# Tangent and curvature give different parabolic constants: which do I report?

> *My oxidation run gives one constant from the slope of the mass record and a much smaller one from its curvature, in the same window. Which is the rate constant, and how do I know when the transient is over?*

Use both, because their ratio tells you how fast the growth law is changing. In each window, fit time as $t=a+bu+cu^2$, where $u$ is the mass gain measured from the window centre. With $m$ the total gain per area there, the slope gives $K=2m/b$ and the curvature gives $1/c$. Here are both for synthetic oxidation records (1 U = $10^{-3}$ mg² cm⁻⁴ h⁻¹), with noise in the fits marked by blue discs.

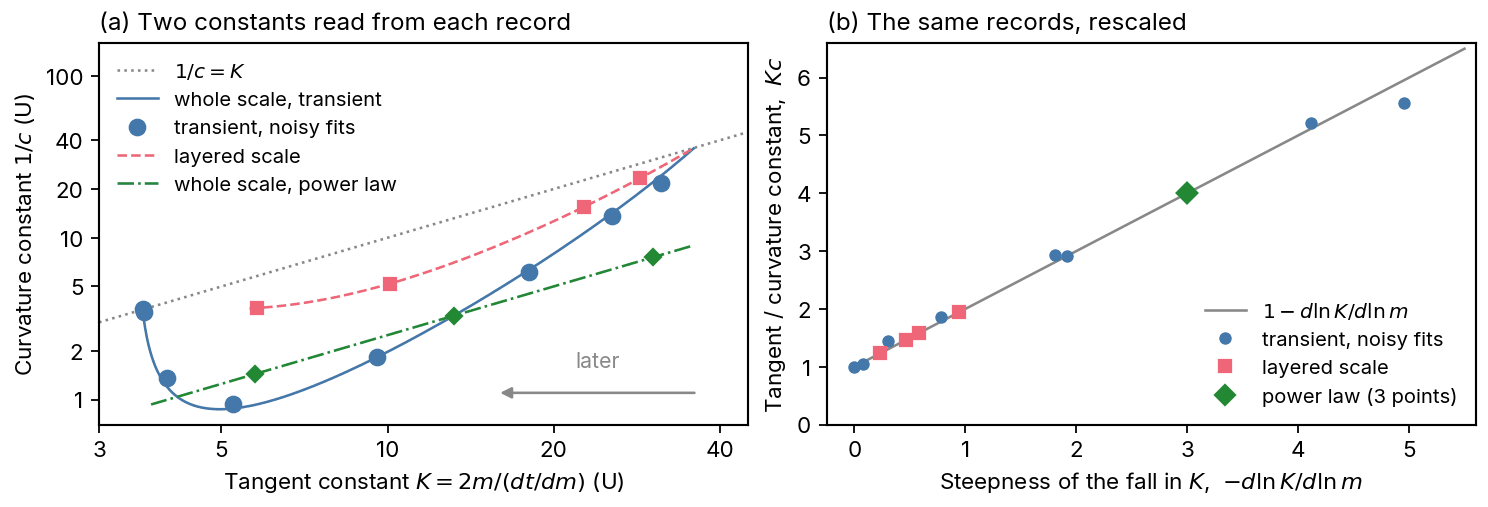

**Getting a number from the ratio**

In (a), find the blue disc just left of $K=10$ and read its height. Dividing $K$ by that height gives a little over 5. Since $dt/dm=2m/K$ and $c$ is half the next derivative,

$$Kc=1-\frac{d\ln K}{d\ln m}.$$

So $K$ is falling roughly as $m^{-4}$ at that moment: 1% more oxide goes with about 4% less $K$. You got this rate of change from a single window, without comparing it with its neighbours. Panel (b) checks it against the known steepness of each record: look for the blue dot just above 5.

The rightmost blue dot sits visibly below the line. There the curvature peaks so sharply that a window of finite width smooths it, so treat your largest ratios as slightly low.

**Deciding whether the transient is over**

Ask for two things in (a): the points must reach the dotted line, and they must stay at one place on it as the oxide grows. Touching it once isn't enough, since the blue and salmon curves also start there, at the upper right.

The blue discs pass the test only at the lower left, where the last two overlap. Look at the disc just before that pair. Its $K$ is already within about 10% of the final value, while its $1/c$ is still less than half of its own final value. The leftmost salmon square shows the reverse: $1/c$ has almost levelled off while $K$ is still falling. Either constant can settle last, so check both, allowing for more noise in the curvature.

The green record never passes. It runs parallel to the dotted line, so its ratio is constant, and its three diamonds coincide in (b). For a constant ratio, you can integrate $dt/dm\propto m^{Kc}$ to get

$$t\propto m^{\,1+Kc}.$$

Add one to the height of the diamond and you have the growth exponent. Parabolic growth needs 2. This record is far from that, so no single parabolic constant describes it, however long you wait along the curve drawn.

**Deciding which constant to report**

Now compare the blue disc and the salmon square near $K=10$. Their tangents nearly agree, but their curvatures differ by almost a factor of three. They also come from different physical models:

- **Whole scale (blue, green):** all the oxide shares one diffusion constant, which changes with time. If interface resistance is negligible, report $K$. The dip in $1/c$ is then no sign of an unusually protective oxide.
- **Layered scale (salmon):** each layer keeps the constant it had when it formed. Now $1/c$ belongs to the newest layer, while $K$, again with negligible interface resistance, is the harmonic mean over the whole thickness.

Panel (b) can't choose between these for you. Both kinds of record follow the same line because the relation comes from differentiating $t(m)$, whatever the oxide is doing. Nor does the shape of a path in (a) settle it: the blue record could also be read as layers whose constants first fall and then rise again. You need evidence about the scale itself, such as whether oxide already present changed phase or the early layers survived unchanged.

**Before you divide the two**

Remove any constant balance offset, such as buoyancy, from $m$. It leaves $1/c$ untouched but shifts $K$ directly, and would look like a change in the growth law. Then report $K$, $1/c$ and the model you assumed. Once the points have settled on the dotted line, the two constants agree and you can quote one number.